\section*{Nucleation of a first graphene layer on Ni(111) below graphite saturation}

\subsection*{Result}

A one-layer island of $N$ carbon atoms on a foreign substrate has the free energy of formation
\begin{equation}
\Delta G(N)=-N\left(\Delta\mu-s\,\Delta\sigma\right)+2\kappa\sqrt{\pi sN},
\qquad
\Delta\sigma=\sigma_{\mathrm f}+\sigma_{\mathrm i}-\sigma_{\mathrm s}.
\label{eq:result}
\end{equation}
For $\Delta\mu>s\,\Delta\sigma$ it passes over the barrier
\begin{equation}
\Delta G^{*}=\frac{\pi s\kappa^{2}}{\Delta\mu-s\,\Delta\sigma}.
\label{eq:barrier}
\end{equation}
If $\Delta\sigma<0$, a first layer can therefore form in the window $s\,\Delta\sigma<\Delta\mu<0$, where the gas is undersaturated with respect to bulk graphite.

\subsection*{Conventions and premises}

Here $s$ is the area per carbon atom in the layer and $\kappa$ is the edge free energy per length. The free energies per area are $\sigma_{\mathrm f}$ for the layer surface facing the gas, $\sigma_{\mathrm i}$ for the interface between layer and nickel, and $\sigma_{\mathrm s}$ for the bare nickel surface facing the gas. Adsorbed species are included in the values of the surfaces they cover, and any strain energy of the layer is included in $\sigma_{\mathrm i}$.

Carbon is exchanged through $\mathrm{CH_4}\rightleftharpoons\mathrm{C}+2\,\mathrm{H_2}$. Its chemical potential in the gas is $\mu_{\mathrm{gas}}=\mu_{\mathrm{CH_4}}-2\mu_{\mathrm{H_2}}$, and the driving force is counted from bulk graphite, $\Delta\mu=\mu_{\mathrm{gas}}-\mu_{\mathrm{gr}}$. For ideal gases
\begin{equation}
\Delta\mu=k_{\mathrm B}T\ln S,\qquad
S=\frac{p_{\mathrm{CH_4}}/p_{\mathrm{H_2}}^{2}}{\left(p_{\mathrm{CH_4}}/p_{\mathrm{H_2}}^{2}\right)_{\mathrm{eq}}},
\label{eq:saturation}
\end{equation}
where the subscript eq denotes equilibrium with graphite at the same temperature. Thus $S<1$ means undersaturation.

The premises are a circular island, a constant and isotropic $\kappa$, a continuous $N$, a flat substrate whose content of dissolved carbon does not change as the island forms, and a gas held at fixed temperature and partial pressures. The three free energies per area are held constant when $S$ is varied.

The numbers below belong to a model of graphene on Ni(111). Its assumed parameters are:
\begin{itemize}
\item nickel spacing in the surface plane, $d=$ 0.25~nm, with two carbon atoms per surface cell;
\item $\sigma_{\mathrm f}=$ 0.15~J/m$^2$ and $\sigma_{\mathrm s}=$ 2.0~J/m$^2$;
\item work of separating the layer from the nickel in the gas, $W=$ 0.65~J/m$^2$;
\item edge free energy, $\kappa=$ 1~eV/nm.
\end{itemize}
The surface cell is a rhombus with side $d$ and an angle of 60 degrees, so $s=\sqrt3\,d^{2}/4=$ 0.0271~nm$^2$. The temperature is 1200~K.

\subsection*{Wrong attempt: comparing the two free surfaces}

\textbf{This derivation is wrong.} Its quantities carry the superscript w.

Before nucleation, an area $A=Ns$ of nickel faces the gas. Afterwards, the same area of graphene faces the gas. The attempt therefore writes the surface contribution as
\begin{equation}
\Delta G_{\mathrm{surf}}^{\mathrm w}=\left(\sigma_{\mathrm f}-\sigma_{\mathrm s}\right)A
\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Adding the transfer term $-N\Delta\mu$ and the edge term, then maximizing over $N$, gives
\begin{equation}
\Delta G^{*\mathrm w}=\frac{\pi s\kappa^{2}}{\Delta\mu-s\left(\sigma_{\mathrm f}-\sigma_{\mathrm s}\right)}
\qquad\text{(wrong)}.
\label{eq:wrongbarrier}
\end{equation}
In the model $\sigma_{\mathrm f}-\sigma_{\mathrm s}=$ $-1.85$~J/m$^2$. The denominator vanishes at $\Delta\mu=$ $-312$~meV, or $S=$ 0.0487. At $S=$ 0.2 the attempt therefore announces nucleation of a graphene layer, with a barrier of 0.582~eV. This wrong answer is the one to be tested.

\subsection*{Symptom}

Peel the layer off the nickel. The free layer has two surfaces facing the gas, so its free energy per area, counted from bulk graphite, is $2\sigma_{\mathrm f}$. The nickel is bare again and returns to its initial state. According to the attempt, the attached layer had the free energy $\sigma_{\mathrm f}-\sigma_{\mathrm s}$ per area relative to bare nickel and bulk graphite. The work of peeling would then be
\begin{equation}
W^{\mathrm w}=2\sigma_{\mathrm f}-\left(\sigma_{\mathrm f}-\sigma_{\mathrm s}\right)
=\sigma_{\mathrm f}+\sigma_{\mathrm s}.
\end{equation}
This is 2.15~J/m$^2$, whereas the model prescribes 0.65~J/m$^2$. The attempt contradicts its own input data.

The limit of no adhesion shows the same fault without reference to the chosen $W$. For $W=0$ a layer resting on the nickel must cost as much as a free layer, namely $2\sigma_{\mathrm f}>0$. The attempt still assigns it the negative value $\sigma_{\mathrm f}-\sigma_{\mathrm s}$, and so predicts a layer below saturation with no bonding to stabilize it.

\subsection*{Faulty line}

The fault is equation~\eqref{eq:fault}. It counts the upper face of the layer and the nickel surface that disappears, but omits the lower face, where layer and nickel meet. That contact contributes $\sigma_{\mathrm i}A$. The later maximization is sound and carries the omission into equation~\eqref{eq:wrongbarrier}.

\subsection*{Mended derivation}

\textbf{Free energy of the island.} Let the substrate have total area $A_0$. The terms that change when the island forms are, before and after,
\begin{align}
G_0&=N\mu_{\mathrm{gas}}+\sigma_{\mathrm s}A_0,\\
G_1&=N\mu_{\mathrm{gr}}+\sigma_{\mathrm s}(A_0-A)
+(\sigma_{\mathrm f}+\sigma_{\mathrm i})A+\kappa P,
\end{align}
where $P$ is the perimeter. Subtraction gives
\begin{equation}
\Delta G=-N\Delta\mu+\left(\sigma_{\mathrm f}+\sigma_{\mathrm i}-\sigma_{\mathrm s}\right)A+\kappa P.
\end{equation}
For a circle of radius $r$, $A=\pi r^{2}=Ns$ and $P=2\pi r=2\sqrt{\pi sN}$. Insertion yields equation~\eqref{eq:result}.

\textbf{Barrier.} Write $\Phi=\Delta\mu-s\,\Delta\sigma$. In terms of the radius,
\begin{equation}
\Delta G(r)=-\frac{\pi r^{2}}{s}\Phi+2\pi r\kappa,
\qquad
\frac{d\Delta G}{dr}=2\pi\left(\kappa-\frac{r\Phi}{s}\right).
\end{equation}
For $\Phi>0$ the derivative vanishes at
\begin{equation}
r^{*}=\frac{s\kappa}{\Phi},\qquad
N^{*}=\frac{\pi r^{*2}}{s}=\frac{\pi s\kappa^{2}}{\Phi^{2}}.
\end{equation}
The second derivative, $-2\pi\Phi/s$, is negative, so this point is a maximum. Its height is
\begin{equation}
\Delta G(r^{*})=-\frac{\pi s\kappa^{2}}{\Phi}+\frac{2\pi s\kappa^{2}}{\Phi}
=\frac{\pi s\kappa^{2}}{\Phi},
\end{equation}
which proves equation~\eqref{eq:barrier}. Beyond $r^{*}$ the free energy falls. It returns to zero at $2r^{*}$, and larger islands are more stable than the bare substrate with the carbon left in the gas.

For $\Phi\le0$ the derivative is positive at every $r>0$. There is then no critical island, and an island of any size lowers its free energy by shrinking.

\textbf{Interface energy from adhesion.} Peeling replaces $\sigma_{\mathrm f}+\sigma_{\mathrm i}$ by $2\sigma_{\mathrm f}+\sigma_{\mathrm s}$. Hence
\begin{equation}
W=\sigma_{\mathrm f}+\sigma_{\mathrm s}-\sigma_{\mathrm i},
\qquad
\Delta\sigma=2\sigma_{\mathrm f}-W.
\label{eq:adhesion}
\end{equation}
The sign of $\Delta\sigma$ is thus decided by comparing $W$ with $2\sigma_{\mathrm f}$, the free energy per area of a free layer relative to bulk graphite. A first layer below saturation requires $W>2\sigma_{\mathrm f}$. The condition $\sigma_{\mathrm s}>\sigma_{\mathrm f}$ suggested by the attempt does not suffice.

In the model, equation~\eqref{eq:adhesion} gives $\sigma_{\mathrm i}=$ 1.50~J/m$^2$ and $\Delta\sigma=$ $-0.350$~J/m$^2$. The layer threshold lies at $\Delta\mu=s\,\Delta\sigma=$ $-59.1$~meV. By equation~\eqref{eq:saturation} this corresponds to
\begin{equation}
S_{\mathrm{th}}=\exp\left(\frac{s\,\Delta\sigma}{k_{\mathrm B}T}\right),
\end{equation}
with the value 0.565. The first layer can form for $S_{\mathrm{th}}<S<1$.

\textbf{One layer and thicker films.} Suppose that the same $\sigma_{\mathrm f}$ and $\sigma_{\mathrm i}$ hold for a film of $n$ complete layers. With edges left out, its free energy per area relative to the bare substrate is
\begin{equation}
\gamma_n=\Delta\sigma-\frac{n\,\Delta\mu}{s}.
\end{equation}
For $\Delta\mu<0$ each further layer raises $\gamma_n$ by $-\Delta\mu/s$, so one layer has the lowest value among all films with $n\ge1$. At $S=$ 0.8 the model gives $\gamma_1=$ $-0.213$~J/m$^2$ and $\gamma_2=$ $-0.0768$~J/m$^2$. The negative $\gamma_1$ makes the single layer more stable than bare nickel, and the larger $\gamma_2$ makes the second layer unstable towards removal by the gas.

Which is most stable at a given saturation ratio: bare nickel, a single layer or a thicker film? The figure shows $\gamma_n$ for one to three layers against $S$, at 1200~K and with $\Delta\sigma=$ $-0.350$~J/m$^2$ held fixed. Bare nickel is lowest below $S_{\mathrm{th}}$ and the single layer between $S_{\mathrm{th}}$ and $S=1$, where the three curves cross and the order of the films reverses.

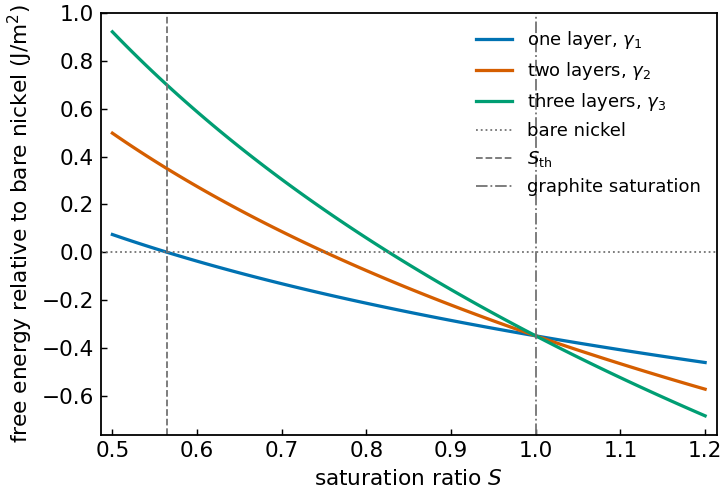

\subsection*{Size of the error}

The omission shifts the threshold in $\Delta\mu$ downwards by $s\sigma_{\mathrm i}=$ 253~meV. At fixed hydrogen pressure, $S$ is proportional to the methane pressure, so the lowest methane pressure that permits a layer is underestimated by the factor
\begin{equation}
\frac{S_{\mathrm{th}}}{S_{\mathrm{th}}^{\mathrm w}}
=\exp\left(\frac{s\sigma_{\mathrm i}}{k_{\mathrm B}T}\right),
\end{equation}
which is 11.6 in the model. At fixed methane pressure, $S$ varies as $p_{\mathrm{H_2}}^{-2}$. The highest permitted hydrogen pressure is then overestimated by the square root of this factor, 3.40.

At $S=$ 0.8, both formulas permit nucleation but give different barriers:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended result\\
\hline
Threshold $S$ & 0.0487 & 0.565\\
Barrier at $S=$ 0.8 (eV) & 0.294 & 2.36\\
Barrier divided by $k_{\mathrm B}T$ & 2.84 & 22.8\\
\hline
\end{tabular}
\end{center}

The ratio of the mended barrier to the wrong one is
\begin{equation}
\frac{\Delta G^{*}}{\Delta G^{*\mathrm w}}
=1+\frac{s\sigma_{\mathrm i}}{\Delta\mu-s\,\Delta\sigma},
\end{equation}
here 8.03. The mended critical island has a radius of 0.751~nm and contains 65.4 atoms in the continuous description.

At $S=$ 0.2, the error changes the direction of the process. The mended driving force $\Delta\mu-s\,\Delta\sigma$ is $-107$~meV. Since it is negative, no critical island exists, and the gas removes graphene islands of every size by the reverse reaction to methane. The attempt had predicted nucleation under the same conditions. In the model this reversal occurs throughout the interval from $S=$ 0.0487 to $S=$ 0.565.